# The Stevens coefficient α of a Hund's rule term

## Statement

Let $n$ electrons occupy a shell of orbital angular momentum $l\ge 1$, which has $N=2l+1$ orbitals and holds $2N$ electrons. The Hund's rule term is the term with the largest total spin $S$ and, for that spin, the largest total orbital angular momentum $L$. If the shell is not empty, half filled or full, then within this term

$$\sum_i\left(3z_i^2-r_i^2\right)\doteq\alpha\,\langle r^2\rangle\,O_2^0,\qquad O_2^0=3L_z^2-L(L+1),\tag{1}$$

where $\doteq$ means equality of all matrix elements between states of the term. The Stevens coefficient is

$$\boxed{\;\alpha=\mp\,\frac{2\,(2l+1-4S)}{(2l-1)(2l+3)(2L-1)}\;}\tag{2}$$

with the upper sign below half filling and the lower sign above it. It is negative in the first and third quarters of the shell and positive in the second and fourth. It thus changes sign at one quarter, one half and three quarters of full occupation.

For $l\ge2$ the corresponding relation of rank four is

$$\sum_i\left(35z_i^4-30z_i^2r_i^2+3r_i^4\right)\doteq\beta\,\langle r^4\rangle\,O_4^0,\tag{3}$$

$$O_4^0=35L_z^4-\left[30L(L+1)-25\right]L_z^2+3L^2(L+1)^2-6L(L+1),$$

and, with the same rule for the signs,

$$\beta=\pm\,\frac{3\,(2l+1-4S)\left[(2l+1)^2+5-14L\right]}{(2l-3)(2l-1)(2l+3)(2l+5)(L-1)(2L-1)(2L-3)}.\tag{4}$$

For the d shell these formulas give the following values.

| Configurations | Terms | $L$ | $\alpha$ | $\beta$ |
|---|---|---|---|---|
| $d^1$, $d^6$ | $^2D$, $^5D$ | 2 | $-2/21$ | $+2/63$ |
| $d^2$, $d^7$ | $^3F$, $^4F$ | 3 | $-2/105$ | $-2/315$ |
| $d^3$, $d^8$ | $^4F$, $^3F$ | 3 | $+2/105$ | $+2/315$ |
| $d^4$, $d^9$ | $^5D$, $^2D$ | 2 | $+2/21$ | $-2/63$ |

## Premises and conventions

1. The states are linear combinations of Slater determinants of one configuration $l^n$. All its spin orbitals share one normalised radial function, whose moments $\langle r^2\rangle$ and $\langle r^4\rangle$ are finite. Sums over $i$ run over the $n$ electrons of the shell.
2. The states are classified by $L$ and $S$ (Russell–Saunders coupling), and operators are restricted to the $(2L+1)(2S+1)$ states of the Hund's rule term. The coefficients $\alpha$ and $\beta$ multiply operators built from the components of $\mathbf L$.
3. Angular momenta are in units of $\hbar$, $L_\pm=L_x\pm iL_y$, and the phases are those of Condon and Shortley. With $M$ the eigenvalue of $L_z$,

$$L_+|M\rangle=\sqrt{L(L+1)-M(M+1)}\;|M+1\rangle .$$

Lower-case $l$ and $m$ refer to one electron, and $\{A,B\}=AB+BA$.

## Proof

### Step 1. One constant for each rank

Put $w=x+iy$ and $\bar w=x-iy$, and let $D$ denote commutation with $L_-$, so that $DA=[L_-,A]$. The position of each electron and $\mathbf L$ itself are vector operators, and therefore

$$Dw=-2z,\qquad Dz=\bar w,\qquad D\bar w=0,$$

$$DL_+=-2L_z,\qquad DL_z=L_-,\qquad DL_-=0 .$$

The operators $\sum_i w_i^k$ and $L_+^k$ commute with $L_+$ and raise $M$ by $k$. Each is the highest component of an irreducible tensor of rank $k$, and both commute with the spin. By the Wigner–Eckart theorem their matrices within one term are proportional, provided that the matrix of $L_+^k$ does not vanish, which requires $2L\ge k$. We define $\alpha$ and $\beta$ by

$$\sum_i w_i^2\doteq\alpha\langle r^2\rangle L_+^2,\qquad \sum_i w_i^4\doteq\beta\langle r^4\rangle L_+^4 .\tag{5}$$

Since $L_-$ and its adjoint map the term into itself, $D$ may be applied to both sides of these relations any number of times, with the constants unchanged.

On the coordinate side, the product rule for $D$ gives

$$e^{\lambda D}w^k=\left(w-2\lambda z-\lambda^2\bar w\right)^k ,$$

so $D^jw^k$ is $j!$ times the coefficient of $\lambda^j$. With $w\bar w=r^2-z^2$,

$$D^2w^2=4\left(3z^2-r^2\right),\qquad D^4w^4=48\left(35z^4-30z^2r^2+3r^4\right).$$

On the operator side, the repeated commutator is

$$D^kL_+^k=\sum_{s=0}^{k}(-1)^s\binom ks L_-^{\,k-s}L_+^kL_-^{\,s}.$$

Each product takes $|M\rangle$ back to itself and passes $k$ consecutive rungs $\nu\to\nu+1$ of the ladder once in each direction. A rung contributes the factor $L(L+1)-\nu(\nu+1)$, so the operator is diagonal with eigenvalue

$$\sum_{s=0}^{k}(-1)^s\binom ks\prod_{\nu=M-s}^{M-s+k-1}\left[L(L+1)-\nu(\nu+1)\right].$$

Multiplied out, this is $4\,o_2(L,M)$ for $k=2$ and $48\,o_4(L,M)$ for $k=4$, where $o_k(L,M)$ is the polynomial $O_k^0$ with $L_z$ replaced by $M$. The factors 4 and 48 cancel between the two sides, which proves (1) and (3). Both relations connect Hermitian operators, so $\alpha$ and $\beta$ are real.

A single application of $D$ at rank four gives $Dw^4=-8zw^3$ and $DL_+^4=-4\{L_z,L_+^3\}$. The Hermitian part of the resulting relation is

$$\sum_i z_i\left(x_i^3-3x_iy_i^2\right)\doteq\beta\langle r^4\rangle O_4^3,\qquad O_4^3=\tfrac14\left\{L_z,\;L_+^3+L_-^3\right\}.\tag{6}$$

One nonzero matrix element now fixes each constant. We take the diagonal element at $M=L$, where

$$o_2(L,L)=L(2L-1),\qquad o_4(L,L)=2L(L-1)(2L-1)(2L-3).\tag{7}$$

### Step 2. The coefficients of one electron

In the orbital $m=l$ the angular density is proportional to $(1-\xi^2)^l$, with $\xi=\cos\theta$. For a positive integer $s$, the function $\xi^{2s-1}(1-\xi^2)^{l+1}$ vanishes at $\xi=\pm1$. Its derivative,

$$\left[(2s-1)\,\xi^{2s-2}-(2l+2s+1)\,\xi^{2s}\right](1-\xi^2)^l ,$$

therefore integrates to zero between these limits. Taking $s=1$ and then $s=2$ gives the averages

$$\langle\xi^2\rangle=\frac1{2l+3},\qquad\langle\xi^4\rangle=\frac{3}{(2l+3)(2l+5)},$$

and hence

$$\langle3\xi^2-1\rangle=-\frac{2l}{2l+3},\qquad\langle35\xi^4-30\xi^2+3\rangle=\frac{12\,l(l-1)}{(2l+3)(2l+5)} .$$

Step 1 applies to a single electron with $L=l$. Division by the values (7) yields the one-electron coefficients

$$\alpha_l=-\frac{2}{(2l-1)(2l+3)},\qquad\beta_l=\frac{6}{(2l-3)(2l-1)(2l+3)(2l+5)} .\tag{8}$$

In any orbital $m$, the two polynomials in (1) and (3) then have the expectation values $\alpha_l\langle r^2\rangle\,o_2(l,m)$ and $\beta_l\langle r^4\rangle\,o_4(l,m)$.

### Step 3. The stretched determinant

Consider the determinants with the largest spin projection $M_S$, and choose among them the one with the largest $M$.

For $n<N$ all spins are up, and the occupied orbitals are $m=l,\,l-1,\dots,l-n+1$. For $n>N$ all $N$ spin-up orbitals are filled, and the other $n-N$ electrons have spin down and occupy $m=l,\,l-1,\dots$ in turn. Let $p$ be the number of electrons in the partly filled spin direction:

$$p=n\quad(n<N),\qquad p=n-N\quad(n>N),\qquad 1\le p\le N-1 .$$

In both cases the choice is unique, and we call this state the stretched determinant. It is annihilated by $S_+$, because no state has a larger $M_S$. It is annihilated by $L_+$, because $L_+$ conserves $M_S$ and no state with this $M_S$ has a larger $M$. It is therefore an eigenstate of $\mathbf S^2$ and $\mathbf L^2$ with $S=M_S$ and $L=M$.

Any other term with the same spin contains a state with $M_S=S$ and with $M$ equal to its own orbital quantum number, which must then be smaller than $L$. The stretched determinant thus belongs to the Hund's rule term, and this term occurs once.

A filled spin direction contributes $\sum_m m=0$ to $M$, so

$$L=\sum_{m=l-p+1}^{l}m=\frac{p\,(N-p)}2,\qquad 2S=\begin{cases}p,&n<N,\\ N-p,&n>N.\end{cases}\tag{9}$$

The smallest value of $L$ is $l$, reached at $p=1$ and $p=N-1$. The condition $2L\ge k$ of Step 1 is therefore met for $k=2$ when $l\ge1$ and for $k=4$ when $l\ge2$. For $n=0$, $N$ or $2N$ the same construction gives $L=0$. Both sides of (5) then vanish, and the coefficients are undefined.

### Step 4. The sums over occupied orbitals

The expectation value of a sum of one-electron operators in a determinant of orthonormal spin orbitals is the sum of the diagonal elements over the occupied spin orbitals. We therefore need

$$T_k(p)=\sum_{m=l-p+1}^{l}o_k(l,m).$$

Introduce the odd polynomials

$$G_2(\mu)=\mu\left(\frac{N^2}{4}-\mu^2\right),\qquad G_4(\mu)=G_2(\mu)\left(7\mu^2+5-\frac{3N^2}{4}\right).$$

Between $\mu=m-\tfrac12$ and $\mu=m+\tfrac12$, the powers $\mu$, $\mu^3$ and $\mu^5$ increase by $1$, by $3m^2+\tfrac14$ and by $5m^4+\tfrac52m^2+\tfrac1{16}$, respectively. Inserting these differences and $N^2/4=l(l+1)+\tfrac14$ gives, for both ranks,

$$G_k\!\left(m-\tfrac12\right)-G_k\!\left(m+\tfrac12\right)=o_k(l,m).$$

The sums telescope. The upper end contributes $G_k(N/2)=0$, which leaves $T_k(p)=G_k(N/2-p)$. At $\mu=N/2-p$ we have $2\mu=N-2p$ and, by (9), $N^2/4-\mu^2=2L$. Hence

$$T_2(p)=L\,(N-2p),\qquad T_4(p)=L\,(N-2p)\left(N^2+5-14L\right).\tag{10}$$

For a filled spin direction, $T_k(N)=G_k(-N/2)=0$. The spin-up electrons of a shell that is more than half filled thus contribute nothing, and (10) holds on both sides of half filling.

### Step 5. The coefficients of the term

Take the expectation values of (1) and (3) in the stretched determinant. The radial moments cancel by premise 1, leaving

$$\alpha\,o_2(L,L)=\alpha_l\,T_2(p),\qquad\beta\,o_4(L,L)=\beta_l\,T_4(p).$$

With (7) and (10), one factor $L$ cancels in each equation:

$$\alpha=\alpha_l\,\frac{N-2p}{2L-1},\qquad\beta=\beta_l\,\frac{(N-2p)\left(N^2+5-14L\right)}{2(L-1)(2L-1)(2L-3)} .\tag{11}$$

Below half filling $p=2S$, so $N-2p=2l+1-4S$. Above half filling $p=N-2S$, so $N-2p=-(2l+1-4S)$. Substituting these and (8) into (11) gives (2) and (4).

For $d^2\;{}^3F$, for instance, $\alpha_l=-2/21$ and $\beta_l=2/63$. The orbitals $m=2$ and $m=1$ give $T_2=6-3=3$ and $T_4=12-48=-36$, while $o_2(3,3)=15$ and $o_4(3,3)=180$. Thus

$$\alpha=-\frac2{21}\cdot\frac3{15}=-\frac2{105},\qquad\beta=\frac2{63}\cdot\frac{-36}{180}=-\frac2{315}.$$

### Step 6. Signs and symmetries

For $l\ge1$ we have $\alpha_l<0$ and $2L-1>0$, so by (11) $\alpha$ has the sign of $2p-N$. Since $N$ is odd, $\alpha$ does not vanish at any allowed $p$. It is negative for $0<n<N/2$ and $N<n<3N/2$, and positive for $N/2<n<N$ and $3N/2<n<2N$. These are the four quarters of the shell named in the statement.

The coefficients (11) depend on $n$ through $p$, which is the same for $n$ and $n+N$. Exchanging electrons and holes, $n\to2N-n$, sends $p$ to $N-p$; this keeps $L$ and reverses $N-2p$. Therefore

$$\alpha(n+N)=\alpha(n)\quad(0<n<N),\qquad\alpha(2N-n)=-\alpha(n),$$

and the same relations hold for $\beta$. ∎

## Numerical illustration: Co²⁺ on a zinc site of ZnO

The configuration $3d^7$ has $l=2$ and $p=2$, so its Hund's rule term is $^4F$, with $S=3/2$ and $L=3$. The lower signs in (2) and (4) apply:

$$\alpha=+\frac{2\,(5-6)}{3\cdot7\cdot5}=-\frac2{105},\qquad\beta=-\frac2{315}.$$

**Geometry.** The compiled room-temperature lattice constants of wurtzite ZnO are $a$ = 3.25 Å and $c$ = 5.207 Å (listed by arXiv:1206.3780). Put the ion at the origin, with $z$ along the $c$ axis. In the wurtzite structure with internal parameter $u$, one oxygen neighbour lies on the axis at height $uc$. Three more lie at height $-(\tfrac12-u)c$, at distance $a/\sqrt3$ from the axis and at azimuths $0$ and $\pm2\pi/3$.

We assume that the site is unrelaxed and that its four bonds have the same length $R$. Then $u^2c^2=a^2/3+(\tfrac12-u)^2c^2$, and

$$u=\frac14+\frac{a^2}{3c^2},\qquad R=uc,\qquad t=1-\frac1{2u},$$

where $t$ is the cosine of the polar angle of the three off-axis neighbours. This gives $u$ = 0.3799, $R$ = 1.978 Å and $t$ = −0.3163.

**Model.** Each neighbour is a point charge $-Ze$, with an assumed $Z$ = 2. The radial function is assumed to vanish beyond $R$ and to have the moments $\langle r^2\rangle$ = 0.35 Å² and $\langle r^4\rangle$ = 0.3 Å⁴. The field is treated to first order within $^4F$, and the Hamiltonian contains no spin–orbit coupling. The energies below are those of this model.

**Operator equivalent.** With $K=Ze^2/(4\pi\varepsilon_0R)$, the potential energy of an electron at $r<R$ is

$$V=K\sum_{k}\left(\frac rR\right)^k\sum_{j=1}^{4}P_k(\cos\omega_j),$$

where $P_k$ is a Legendre polynomial and $\omega_j$ is the angle between the electron and neighbour $j$. Within a d shell, odd ranks vanish by parity and ranks above four by the triangle rule. Rank zero shifts all states equally and is taken into the zero of energy.

In the addition theorem for $P_k(\cos\omega_j)$, the sum over the three azimuths removes the azimuthal orders that are not multiples of three. At rank four, each off-axis neighbour contributes $\tfrac{35}{8}\,t(1-t^2)^{3/2}\cos\theta\sin^3\theta\cos3\varphi$ in order three, and $r^4\cos\theta\sin^3\theta\cos3\varphi=z(x^3-3xy^2)$. Order zero is $[1+3P_k(t)]\,P_k(\cos\theta)$. Relations (1), (3) and (6) then give

$$H=B_2^0O_2^0+B_4^0O_4^0+B_4^3O_4^3,$$

$$B_2^0=\alpha K\frac{\langle r^2\rangle}{R^2}\,\frac{9t^2-1}{4},\qquad B_4^0=\beta K\frac{\langle r^4\rangle}{R^4}\,\frac{1+3P_4(t)}{8},$$

$$B_4^3=\beta K\frac{\langle r^4\rangle}{R^4}\,\frac{105}{8}\,t\,(1-t^2)^{3/2}.$$

With $K$ = 14.6 eV, the parameters are $B_2^0$ = 0.618 meV, $B_4^0$ = −0.256 meV and $B_4^3$ = 6.42 meV. The parameter $B_2^0$ is positive because $\alpha$ and $9t^2-1$ are both negative.

**Levels.** For $L=3$ and $|M|=0,1,2,3$, the diagonal elements of $O_2^0$ are $-12,-9,0,15$, and those of $O_4^0$ are $360,60,-420,180$. The operator $O_4^3$ is real and symmetric, with

$$\langle3|O_4^3|0\rangle=-\langle-3|O_4^3|0\rangle=9\sqrt5,\qquad\langle2|O_4^3|{-1}\rangle=-\langle-2|O_4^3|1\rangle=3\sqrt{10}.$$

The state $(|3\rangle+|{-3}\rangle)/\sqrt2$ is uncoupled and has the energy

$$E_0=15B_2^0+180B_4^0 .$$

The state $(|3\rangle-|{-3}\rangle)/\sqrt2$ couples to $|0\rangle$ with the element $9\sqrt{10}\,B_4^3$, giving two orbital singlets:

$$E_1^\pm=\tfrac32B_2^0+270B_4^0\pm\sqrt{\left(\tfrac{27}2B_2^0-90B_4^0\right)^2+810\left(B_4^3\right)^2}.$$

The pairs $M=2,-1$ and $M=-2,1$ have the same eigenvalues and give two orbital doublets:

$$E_2^\pm=-\tfrac92B_2^0-180B_4^0\pm\sqrt{\left(\tfrac92B_2^0-240B_4^0\right)^2+90\left(B_4^3\right)^2}.$$

A regular tetrahedron has $t=-\tfrac13$, so that $B_2^0=0$ and $B_4^3=-20\sqrt2\,B_4^0$, with $B_4^0<0$. Its levels are a lowest singlet $E_1^-=1080B_4^0$, a middle triplet $E_0=E_2^-=180B_4^0$ and an upper triplet $E_1^+=E_2^+=-540B_4^0$. With the value of $t$ obtained from the lattice constants, both triplets split. Each orbital state in the table carries a fourfold spin degeneracy.

| Level | Orbital degeneracy | Energy (meV) | Energy with $B_2^0$ set to zero (meV) |
|---|---|---|---|
| $E_2^+$ | 2 | 131.9 | 132.7 |
| $E_1^+$ | 1 | 117.2 | 115.1 |
| $E_0$ | 1 | -36.8 | -46.1 |
| $E_2^-$ | 2 | -45.2 | -40.4 |
| $E_1^-$ | 1 | -253.7 | -253.4 |

The rank-four field by itself splits the middle triplet by $E_0-E_2^-$ = -5.7 meV, with the singlet below the doublet. The rank-two field, entering with $\alpha=-2/105$, reverses this order and brings the splitting of the model to 8.4 meV.

With and without the rank-two field, the splitting $E_0-E_2^-$ has opposite signs, as the figure shows for a varying lattice constant $c$ at fixed $a$ = 3.25 Å, with four equal bonds and unchanged $Z$, $\langle r^2\rangle$ and $\langle r^4\rangle$. Both curves pass through zero at $c=a\sqrt{8/3}$ = 5.307 Å, where the tetrahedron is regular. ZnO, with $c$ = 5.207 Å, lies on the compressed side, where the full model puts the singlet above the doublet.

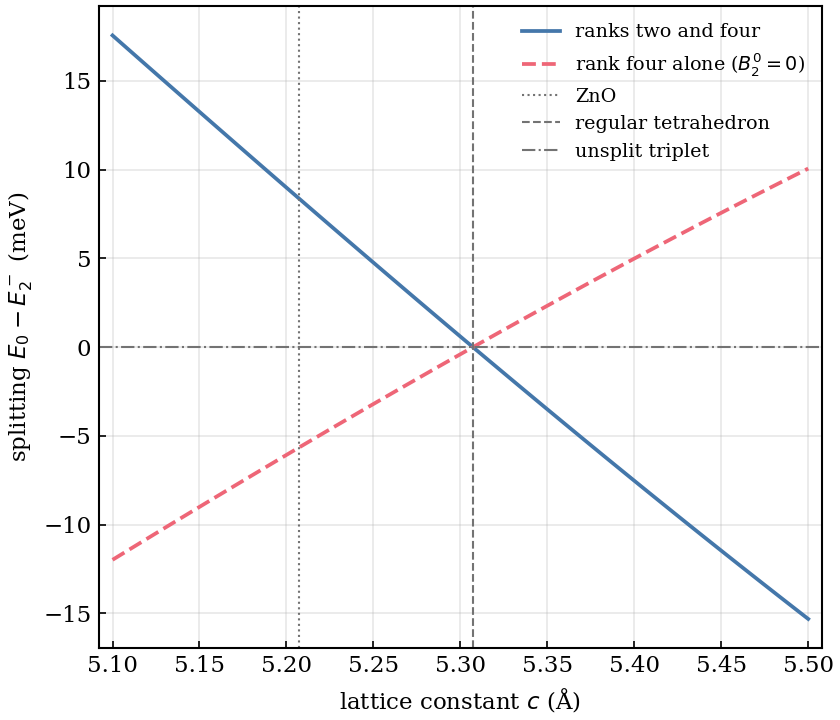

